\section{Roughness partition and linewidth variation for finite lines}

Let $y$ be the coordinate along a patterned line and $w(y)$ its local width, the distance between its two edges. Write $w(y)=w_0+\delta(y)$, where $w_0$ is the ensemble mean width. Angle brackets denote the average over the ensemble of lines, so $\langle\delta(y)\rangle=0$. The width is taken as stationary with finite variance,
\begin{equation}
\langle\delta(y)\,\delta(y')\rangle=S^2\rho(|y-y'|),\qquad \rho(0)=1,
\label{eq:cov}
\end{equation}
with $\rho$ continuous, and the profiles are regular enough for ensemble averages and integrals over $y$ to be exchanged. All standard deviations are one-sigma values. From Problem 3 onward the correlation is exponential, $\rho(u)=e^{-u/\xi}$, with correlation length $\xi>0$.

A finite line, or a segment of a longer one, occupies $0\le y\le L$. Its mean width and its within-line variance are defined by
\begin{equation}
\bar w=\frac1L\int_0^L w(y)\,dy,\qquad
V=\frac1L\int_0^L\bigl[w(y)-\bar w\bigr]^2dy .
\label{eq:defs}
\end{equation}
The variance $V$ refers to the segment's own mean $\bar w$, not to $w_0$. The variance of $\bar w$ over the ensemble is called the linewidth variation, $\sigma_{\rm m}^2=\langle(\bar w-w_0)^2\rangle$, and the expected within-line variance is $\sigma_{\rm in}^2=\langle V\rangle$.

\subsection*{Problem 1. The partition}

Show that $\sigma_{\rm m}^2+\sigma_{\rm in}^2=S^2$ for every $L>0$ and every correlation function allowed by Eq.~\eqref{eq:cov}.

\paragraph{Solution.}
Let $m=\bar w-w_0=L^{-1}\int_0^L\delta\,dy$. Then $w-\bar w=\delta-m$, and expansion of the square gives
\begin{equation}
V=\frac1L\int_0^L\delta^2dy-2m\,\frac1L\int_0^L\delta\,dy+m^2
=\frac1L\int_0^L\delta^2dy-m^2 .
\label{eq:single}
\end{equation}
This holds for each individual line. In the ensemble average, $\langle\delta^2(y)\rangle=S^2$ at every $y$, so the first term becomes $S^2$. The second becomes $\langle m^2\rangle=\sigma_{\rm m}^2$. Hence
\begin{equation}
\boxed{\;\sigma_{\rm m}^2+\sigma_{\rm in}^2=S^2\;}
\label{eq:partition}
\end{equation}
Cutting a line to a finite length therefore redistributes the variance between two parts without changing their sum. The variances add; the standard deviations add in quadrature.

\subsection*{Problem 2. Variance of the mean as a single integral}

Express $\sigma_{\rm m}^2$ through $\rho$ by one integral over the separation $u=|y-y'|$.

\paragraph{Solution.}
Squaring $m$ and averaging gives
\begin{equation}
\sigma_{\rm m}^2=\frac{S^2}{L^2}\int_0^L\!\!\int_0^L\rho(|y-y'|)\,dy\,dy' .
\label{eq:double}
\end{equation}
The integrand depends on the separation alone. For $y'=y+u$ with $0\le u\le L$, both points lie in the segment when $0\le y\le L-u$, an interval of length $L-u$. The pairs with $y'<y$ contribute equally. Therefore
\begin{equation}
\sigma_{\rm m}^2=\frac{2S^2}{L^2}\int_0^L(L-u)\,\rho(u)\,du .
\label{eq:triangle}
\end{equation}
For $\rho=1$ throughout, the integral is $L^2/2$ and $\sigma_{\rm m}^2=S^2$: a perfectly correlated width varies from line to line and has no within-line variance.

\subsection*{Problem 3. Exponential correlation}

Evaluate Eq.~\eqref{eq:triangle} for $\rho(u)=e^{-u/\xi}$, and obtain $\sigma_{\rm in}^2$ from the partition.

\paragraph{Solution.}
The two integrals required are
\begin{align}
\int_0^L e^{-u/\xi}du&=\xi\bigl(1-e^{-L/\xi}\bigr),\\
\int_0^L u\,e^{-u/\xi}du&=\xi^2-\xi(L+\xi)e^{-L/\xi}.
\end{align}
Multiplying the first by $L$ and subtracting the second cancels the terms $L\xi e^{-L/\xi}$:
\begin{equation}
\int_0^L(L-u)e^{-u/\xi}du=L\xi-\xi^2\bigl(1-e^{-L/\xi}\bigr).
\end{equation}
Multiplication by $2S^2/L^2$ gives
\begin{equation}
\boxed{\;\sigma_{\rm m}^2=S^2\,\frac{2\xi}{L}\left[1-\frac{\xi}{L}\bigl(1-e^{-L/\xi}\bigr)\right]\;}
\label{eq:main}
\end{equation}
With $r=L/\xi$, this reads $\sigma_{\rm m}^2=S^2f(r)$, where
\begin{equation}
f(r)=\frac{2\,(r-1+e^{-r})}{r^2}.
\label{eq:f}
\end{equation}
Equation~\eqref{eq:partition} then gives $\sigma_{\rm in}^2=S^2[1-f(r)]$. The fractions depend on $L$ and $\xi$ through their ratio, while $S$ sets the scale.

\subsection*{Problem 4. The within-line variance from pairs of points}

Derive $\sigma_{\rm in}^2$ without using the partition or the variance of the mean, by comparing widths at pairs of points in the same segment.

\paragraph{Solution.}
Consider half the mean squared difference over all pairs. Expansion of the square gives
\begin{equation}
\frac1{2L^2}\int_0^L\!\!\int_0^L[\delta(y)-\delta(y')]^2dy\,dy'
=\frac1L\int_0^L\delta^2dy-\left(\frac1L\int_0^L\delta\,dy\right)^2=V,
\end{equation}
where the last equality is Eq.~\eqref{eq:single}. The constant $w_0$ cancels in each difference, so neither it nor $\bar w$ need be known. The ensemble average of the squared difference is
\begin{equation}
\langle[\delta(y)-\delta(y')]^2\rangle=2S^2\bigl[1-\rho(|y-y'|)\bigr].
\end{equation}
The counting of pairs from Problem 2 now yields
\begin{equation}
\sigma_{\rm in}^2=\frac{2S^2}{L^2}\int_0^L(L-u)\bigl(1-e^{-u/\xi}\bigr)du
=S^2\left\{1-\frac{2\xi}{L}\left[1-\frac{\xi}{L}\bigl(1-e^{-L/\xi}\bigr)\right]\right\}.
\label{eq:within}
\end{equation}
Adding Eq.~\eqref{eq:main} returns $S^2$, as the partition requires. Equation~\eqref{eq:within} also shows which separations matter: a pair much closer than $\xi$ contributes little, because its two widths are nearly equal.

\subsection*{Problem 5. Dependence on length}

Show that $f$ decreases from 1 to 0 as $r$ grows from 0 to infinity. Find its leading behaviour at both ends, bound both parts of the variance, and find the length at which they are equal.

\paragraph{Solution.}
Setting $u=Lt$ in Eq.~\eqref{eq:triangle} gives
\begin{equation}
f(r)=2\int_0^1(1-t)e^{-rt}dt,\qquad
f'(r)=-2\int_0^1t(1-t)e^{-rt}dt<0 .
\label{eq:scaled}
\end{equation}
Thus $f$ decreases strictly, and $f\to1$ as $r\to0$. Since $e^{-r}<1$ for $r>0$, Eq.~\eqref{eq:f} gives $f(r)<2/r$, so $f\to0$ as $r\to\infty$.

For the other part, use $1-e^{-rt}\le rt$:
\begin{equation}
1-f(r)=2\int_0^1(1-t)(1-e^{-rt})dt\le2r\int_0^1t(1-t)dt=\frac r3 .
\end{equation}
The two bounds are
\begin{equation}
\sigma_{\rm m}^2<\frac{2\xi}{L}S^2,\qquad
\sigma_{\rm in}^2\le\frac{L}{3\xi}S^2 .
\label{eq:bounds}
\end{equation}
Each is also the leading term in its own limit: $rf(r)\to2$ as $r\to\infty$, and $[1-f(r)]/r\to1/3$ as $r\to0$. A long line averages its width like $L/(2\xi)$ independent samples, whereas a short line carries most of its variance as a shift of the whole segment.

Equal parts require $f(r_*)=1/2$, that is,
\begin{equation}
r_*^2=4\,(r_*-1+e^{-r_*}),\qquad r_*>0 .
\end{equation}
Monotonicity and the two limits ensure one solution. Numerically $r_*=2.56$. For $L<r_*\xi$ the linewidth variation is the larger part; for $L>r_*\xi$ the within-line variance is.

The variance passes gradually from the mean width to the within-line part as the segment grows, and the two curves cross at $r_*=2.56$, where each part is half of the total. Plotted are the fractions $\sigma_{\rm m}^2/S^2=f(r)$ and $\sigma_{\rm in}^2/S^2=1-f(r)$ against $r=L/\xi$ for exponential correlation; they hold for any values of $S$ and $\xi$.

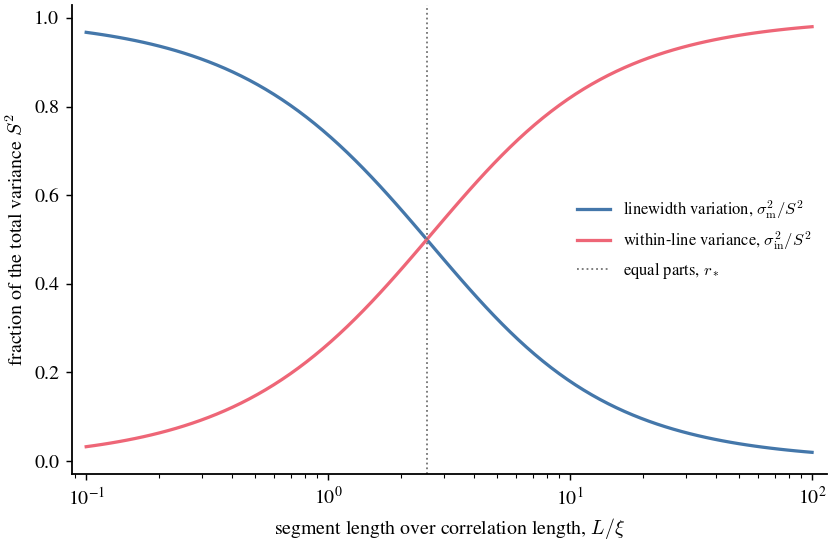

\subsection*{Problem 6. The partition in spatial frequency}

Define the two-sided power spectral density by $P(\nu)=\int_{-\infty}^{\infty}S^2\rho(|u|)e^{-2\pi i\nu u}du$, with $\nu$ in cycles per unit length. Find how each frequency divides between $\sigma_{\rm m}^2$ and $\sigma_{\rm in}^2$ for exponential correlation.

\paragraph{Solution.}
The transform is
\begin{equation}
P(\nu)=2S^2\int_0^\infty e^{-u/\xi}\cos(2\pi\nu u)\,du
=\frac{2S^2\xi}{1+(2\pi\nu\xi)^2},
\qquad \int_{-\infty}^{\infty}P\,d\nu=S^2 .
\end{equation}
Insert the inverse transform $S^2\rho(|y-y'|)=\int P(\nu)e^{2\pi i\nu(y-y')}d\nu$ into Eq.~\eqref{eq:double}. The integrals over $y$ and $y'$ are complex conjugates, and their product is
\begin{equation}
\left|\frac1L\int_0^Le^{2\pi i\nu y}dy\right|^2
=\left(\frac{\sin\pi\nu L}{\pi\nu L}\right)^2\equiv H(\nu),\qquad H(0)=1.
\end{equation}
Consequently
\begin{equation}
\sigma_{\rm m}^2=\int_{-\infty}^{\infty}P(\nu)H(\nu)\,d\nu,\qquad
\sigma_{\rm in}^2=\int_{-\infty}^{\infty}P(\nu)[1-H(\nu)]\,d\nu .
\label{eq:spectral}
\end{equation}
The weights $H$ and $1-H$ add to one at every frequency. Periods much longer than $L$ have $H$ near one and shift the mean width of the segment. Periods $L/n$, with $n$ a positive integer, have $H=0$ and contribute entirely to the within-line variance.

\subsection*{Problem 7. Doubling the segment}

Two adjoining segments of length $L$ lie on the same line. Find the covariance of their mean widths, and use it to show why doubling the length does not halve $\sigma_{\rm m}^2$.

\paragraph{Solution.}
Let $m_1$ and $m_2$ be the deviations of the two means from $w_0$. Every point of the second segment lies beyond every point of the first, so the exponential factorises:
\begin{equation}
\langle m_1m_2\rangle=\frac{S^2}{L^2}\int_0^L e^{y/\xi}dy\int_L^{2L}e^{-y'/\xi}dy'
=S^2\left(\frac{1-e^{-r}}{r}\right)^2 .
\label{eq:neighbour}
\end{equation}
The mean deviation of the joined segment is $(m_1+m_2)/2$. Its variance is
\begin{equation}
S^2f(2r)=\frac{S^2}{2}\left[f(r)+\left(\frac{1-e^{-r}}{r}\right)^2\right].
\label{eq:doubling}
\end{equation}
Uncorrelated segments would give the first term alone, half the original variance. The second term is positive for every finite $r$, so the reduction obtained by doubling is weaker.

\subsection*{Problem 8. A short transistor gate}

A gate line crosses the active region of a transistor over a length $L=20$~nm, measured along the line. The width of the line is its dimension across this direction. The correlation length is $\xi=20$~nm, and the infinite-line standard deviation of the width is assumed to be $S=1.5$~nm. Find the linewidth variation of the gate segments and their within-line roughness. Then determine the effect of doubling $L$, and the error made if the within-line roughness is taken for $S$.

\paragraph{Solution.}
Here $L=\xi$, so $r=1$ and Eq.~\eqref{eq:f} reduces to
\begin{equation}
\frac{\sigma_{\rm m}^2}{S^2}=f(1)=\frac2e=0.736,\qquad
\frac{\sigma_{\rm in}^2}{S^2}=1-\frac2e=0.264.
\end{equation}
These fractions do not depend on the assumed $S$. With its value, the model gives
\begin{align}
\sigma_{\rm m}&=S\sqrt{2/e}=1.29\ \text{nm},\\
\sigma_{\rm in}&=S\sqrt{1-2/e}=0.771\ \text{nm}.
\end{align}
The first number is the standard deviation of the mean width over the ensemble of gate segments. The second is the square root of the expected variance inside one segment. Their squares add to $S^2$.

The segment is shorter than the length of equal parts, $r_*\xi=51.1$~nm, so the mean width carries the larger share. The long-line expression $2\xi S^2/L$ would give $2S^2$ here. That exceeds the total variance $S^2$ and cannot be a variance of the mean; the full Eq.~\eqref{eq:main} is required.

Doubling the crossed length to $40$~nm changes the mean-width fraction to $f(2)=0.568$. The standard deviation of the mean width is multiplied by
\begin{equation}
\sqrt{\frac{f(2)}{f(1)}}=0.878,
\end{equation}
compared with $1/\sqrt2=0.707$ for two uncorrelated halves. The difference comes from the correlation coefficient of the adjoining means, which by Eq.~\eqref{eq:neighbour} is $(1-e^{-1})^2/f(1)=0.543$.

Finally, suppose that $\sigma_{\rm in}$ of the original segments is identified with $S$. The result is too small by the factor $\sqrt{1-2/e}=0.514$. Two routes recover the infinite-line value:
\begin{equation}
S^2=\sigma_{\rm in}^2+\sigma_{\rm m}^2
=\frac{\sigma_{\rm in}^2}{1-f(L/\xi)} .
\end{equation}
The first uses both variances and holds for any stationary correlation of Eq.~\eqref{eq:cov}. The second uses the within-line variance alone and requires the exponential correlation and its length $\xi$.